How many seasoning wafers does an oxide chamber need after an NF₃ clean?

1. Setting and conventions

An oxide deposition chamber restarts after an NF₃ clean. Every wafer then runs the same recipe with the same deposition time, and a new wafer starts every t_c = 180 s. The film thickness drifts from wafer to wafer toward a steady value h∞, which is known from the steady run before the clean.

Wafers are numbered from zero. Wafer n is the one that has n wafers between the clean and itself, and its thickness is h(n). The drift is the relative deviation

d(n) = [h(n) − h∞] / h∞.

Since the deposition time is fixed, d(n) is also the relative deviation of the mean deposition rate. If wafers 0 to N − 1 are seasoning wafers, wafer N is the first product wafer. The task is to find the smallest N for which d(n) ≤ δ holds for wafer N and all later ones. The tolerance is δ = 0.5 % and the target thickness is h∞ = 500 nm. In this chamber d(n) is positive.

The chamber is a model system. Its first five readings are computed without noise from assumed parameters, which section 5 lists:

d(0) = 10 %
d(1) = 6.70 %
d(2) = 4.69 %
d(3) = 3.45 %
d(4) = 2.67 %

The symbol ⌈z⌉ denotes the smallest integer that is not below z, and ln is the natural logarithm.

2. The law for the wall alone

Let y(n) be the fluorine content of the wall surface when wafer n starts. The premise is that each wafer cycle keeps a fraction a of this content and adds a fixed amount g:

y(n+1) = a y(n) + g, with 0 < a < 1.

The content that reproduces itself is y* = g/(1 − a). Subtracting y* = a y* + g from the line above gives, for the deviation x = y − y*,

x(n+1) = a x(n), hence x(n) = x(0) aⁿ.

If the thickness deviation is proportional to x and has no other cause, then d(n) = d(0) aⁿ. The requirement d(0) aⁿ ≤ δ becomes n ln a ≤ ln[δ/d(0)]. Division by ln a, which is negative, reverses the inequality:

n ≥ ln[d(0)/δ] / ln(1/a).

For d(0) > δ the smallest sufficient number is therefore

N = ⌈ ln[d(0)/δ] / ln(1/a) ⌉.

For d(0) ≤ δ it is N = 0. The premises are linear relaxation with the same a in every cycle, a thickness deviation proportional to x, and no second source of drift.

3. WRONG ATTEMPT: one factor for the whole drift

The following derivation is wrong, and so is its answer. Its lines are labelled so that the fault can be located.

(W1) The thickness relaxes toward h∞ after the clean, so the whole measured drift obeys d(n) = D aⁿ with a single factor a.

(W2) Taking logarithms gives a straight line, ln d(k) = ln D + k ln a. A least-squares fit to the five readings k = 0 to 4 has the slope

ln a = [−2 ln d(0) − ln d(1) + ln d(3) + 2 ln d(4)] / 10

and the intercept

ln D = [ln d(0) + ln d(1) + ln d(2) + ln d(3) + ln d(4)] / 5 − 2 ln a.

(W3) The readings give a = 0.719 and D = 9.53 %.

(W4) The number of seasoning wafers follows as

N = ⌈ ln(D/δ) / ln(1/a) ⌉ = ⌈ 8.93 ⌉ = 9. (wrong)

Below, the fitted factor from W3 is called a_f, to keep it apart from the factor a of the wall.

4. The symptom

Under W1 the ratio of successive readings, d(k+1)/d(k), equals a for every k. The readings give

d(1)/d(0) = 0.670
d(2)/d(1) = 0.700
d(3)/d(2) = 0.736
d(4)/d(3) = 0.775

The ratio rises at every step. The readings contain no noise, so the rise contradicts W1.

The fit shows the same contradiction in its residuals, ln d(k) minus the fitted line. They are positive at k = 0 and k = 4 and negative at k = 1, 2 and 3. The logarithm of the drift is thus a curve that bends upward, and a straight line through its early part runs below its later part.

A reading on the first wafer released by W4 confirms this. For wafer 9 the fitted law predicts a deviation of 0.488 %, whereas the model chamber delivers 1.36 %.

5. The faulty line

The faulty line is W1. The law of section 2 describes the wall state, but W1 applies it to the sum of all causes of drift. In this chamber there is a second cause: the chamber body is cool after the clean and warms slowly while wafers run.

Let the body have heat capacity C, thermal conductance G to surroundings at temperature T_s, and a heat input P(t) that repeats with every wafer cycle:

C dT/dt = P(t) − G (T − T_s).

With constant C and G this equation has a solution T*(t) that also repeats with every cycle. The difference θ = T − T* obeys the equation without P and T_s:

C dθ/dt = −G θ, hence θ(t) = θ(0) e^(−t/τ) with τ = C/G.

From one wafer to the next, θ is therefore multiplied by

b = e^(−t_c/τ).

Two further premises complete the model. The thickness deviation is linear in x and in θ, and the wall factor a does not depend on temperature. Then

d(n) = A aⁿ + B bⁿ,

where A is the wall part and B the thermal part of the deviation on wafer 0. The body starts cooler than its steady cycle, so θ(0) is negative. In the model a cooler body gives a thicker film, so B is positive, as is A.

The assumed parameters are A = 8 %, a = 0.6, B = 2 % and τ = 3600 s. They give b = 0.951, so that a < b: the thermal part decays more slowly than the wall part.

The rising ratio now follows from the algebra. Multiplying out gives

d(k) d(k+2) − d(k+1)² = A B (ab)ᵏ (b − a)².

The right side is positive for A, B > 0 and a ≠ b. Division by d(k) d(k+1) shows that d(k+2)/d(k+1) exceeds d(k+1)/d(k). For a single factor the right side vanishes and the ratio stays constant.

The meaning of the fitted factor follows as well. Each ratio is a weighted mean of the two factors,

d(k+1)/d(k) = [A aᵏ · a + B bᵏ · b] / [A aᵏ + B bᵏ],

so it lies between a and b. The slope in W2 can be regrouped as

ln a_f = {2 ln[d(1)/d(0)] + 3 ln[d(2)/d(1)] + 3 ln[d(3)/d(2)] + 2 ln[d(4)/d(3)]} / 10,

which is a mean of the logarithms of these ratios with positive weights. Hence a < a_f < b. The fitted factor belongs neither to the wall nor to the heating, and its value depends on which wafers enter the fit.

6. The mended derivation

Step 1: obtain the thermal factor separately. A record of the body temperature, taken at the same point of every cycle, gives θ(k+1)/θ(k) = b. For the model chamber this is b = 0.951.

Step 2: remove the thermal part from the readings. Form the combination

f(k) = b d(k) − d(k+1).

The thermal terms cancel, because b · B bᵏ = B bᵏ⁺¹. What remains is

f(k) = A (b − a) aᵏ.

This sequence has one factor, and that factor belongs to the wall. The readings give f(0) = 2.81 %, f(1) = 1.69 %, f(2) = 1.01 % and f(3) = 0.607 %. Each of the three successive ratios equals 0.600, which is a.

Step 3: obtain the amplitudes. From f(0) and d(0),

A = f(0)/(b − a) = 8 %,
B = d(0) − A = 2 %.

Step 4: check the factors without the temperature record. A sum of two geometric sequences obeys

d(k+2) = S d(k+1) − Q d(k), with S = a + b and Q = ab.

Writing this for k = 0 and k = 1 and solving the two equations gives

S = [d(0) d(3) − d(1) d(2)] / [d(0) d(2) − d(1)²],
Q = [d(1) d(3) − d(2)²] / [d(0) d(2) − d(1)²].

The factors are the roots of z² − S z + Q = 0. The first four readings give the roots 0.600 and 0.951, in agreement with steps 1 and 2.

Step 5: find the smallest N. Both parts of d(n) are positive and fall with n, so a tolerance once met stays met. The required N is the smallest n with

A aⁿ + B bⁿ ≤ δ.

Because A aⁿ is positive, this demands B bⁿ < δ. For B > δ it follows that

n > ln(B/δ) / ln(1/b) = 27.7.

The smallest candidate is therefore n = 28. Its full deviation, wall part included, is d(28) = 0.4932 %, which meets the tolerance of 0.5 %. The bound excludes every smaller number, so

N = 28.

If the candidate failed this test, n would be raised by one until d(n) ≤ δ.

Step 6: state what the wall alone requires. If the body is already at its steady cycle when wafer 0 starts, then B = 0 and the law of section 2 holds with the wall's own values:

N_wall = ⌈ ln(A/δ) / ln(1/a) ⌉ = ⌈ 5.43 ⌉ = 6.

The wrong answer of 9 wafers thus fits neither question. It is larger than the number that conditions the wall and smaller than the number that brings the thickness into tolerance in a chamber that starts cool.

After how many wafers does the drift meet the tolerance, and where does the one-factor fit go wrong? The plot shows d(n), its thermal part B bⁿ and the fit D a_fⁿ as continuous curves, for A = 8 %, a = 0.6, B = 2 %, τ = 3600 s and t_c = 180 s. The fit stays close to the five readings but falls below δ = 0.5 % just before wafer 9, whereas the full drift bends over to its slow thermal part and crosses δ only just before wafer 28.

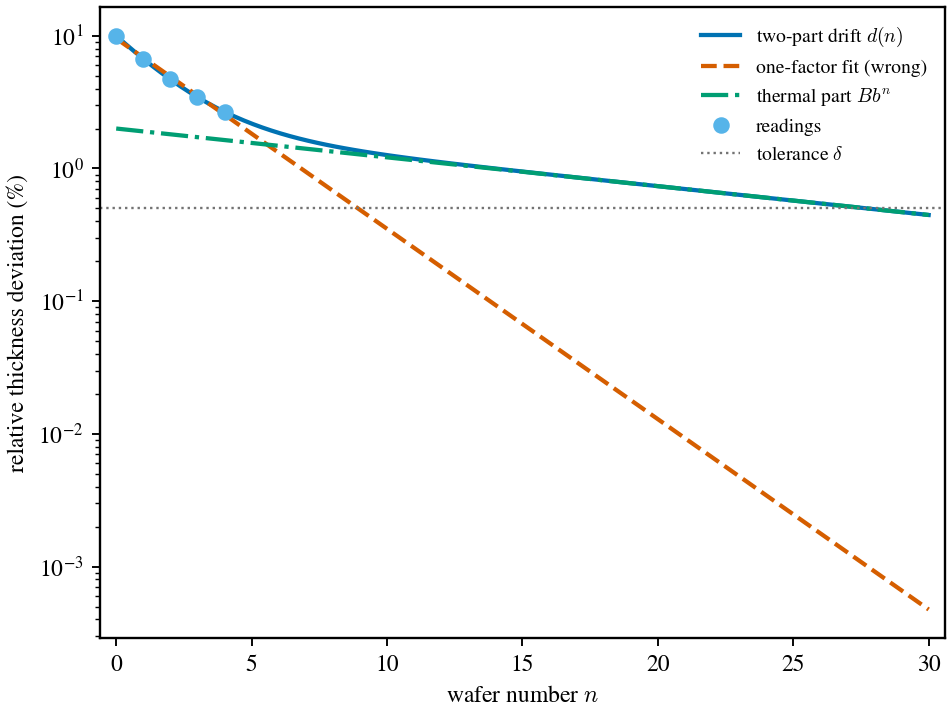

7. The size of the error

The wrong attempt releases the chamber after 9 seasoning wafers instead of 28. The difference of 19 wafers is the number of product wafers that run outside the tolerance.

The first of them deviates by 1.36 %, which is 2.71 times the tolerance. At the target of 500 nm this is an excess thickness of 6.78 nm, where 2.50 nm is allowed. The thermal part makes up 94.1 % of this deviation.

The error depends on the tolerance. The second column below uses the fit of section 3, and the third uses the smallest n with A aⁿ + B bⁿ ≤ δ:

Tolerance | one-factor fit (wrong) | two-part drift
2 % | 5 | 6
1 % | 7 | 14
0.5 % | 9 | 28

The reason lies in the two slopes. Halving δ adds ln 2/ln(1/a_f) = 2.10 wafers to the fitted count before rounding. It adds ln 2/ln(1/b) = 13.9 wafers to the thermal bound of step 5. The gap between the fitted count and the bound therefore widens with every halving.

8. Replacing wafers by heating cycles

The separation of the two parts also shows which wafers can be saved. Let m empty cycles precede wafer 0. The premises are that each empty cycle lasts t_c, supplies the same heat P(t) as a wafer cycle, and leaves the wall state unchanged. The thermal part then starts at B bᵐ, and the requirement after n seasoning wafers reads

A aⁿ + B bⁿ⁺ᵐ ≤ δ.

It can be met if A aⁿ < δ. Solving for the total number of cycles gives

n + m ≥ ln[B/(δ − A aⁿ)] / ln(1/b).

For the model chamber the smallest m is:

Seasoning wafers n | empty cycles m | total cycles n + m
6 | 50 | 56
8 | 26 | 34
10 | 20 | 30
28 | 0 | 28

The first row uses the fewest wafers, because fewer than N_wall leave the wall part alone above δ. It also takes the most cycles of the four rows: the wall part then uses up most of the tolerance, and the thermal part has to decay further. Each added seasoning wafer lowers A aⁿ, which leaves more of δ to the thermal part and lowers the bound on the total.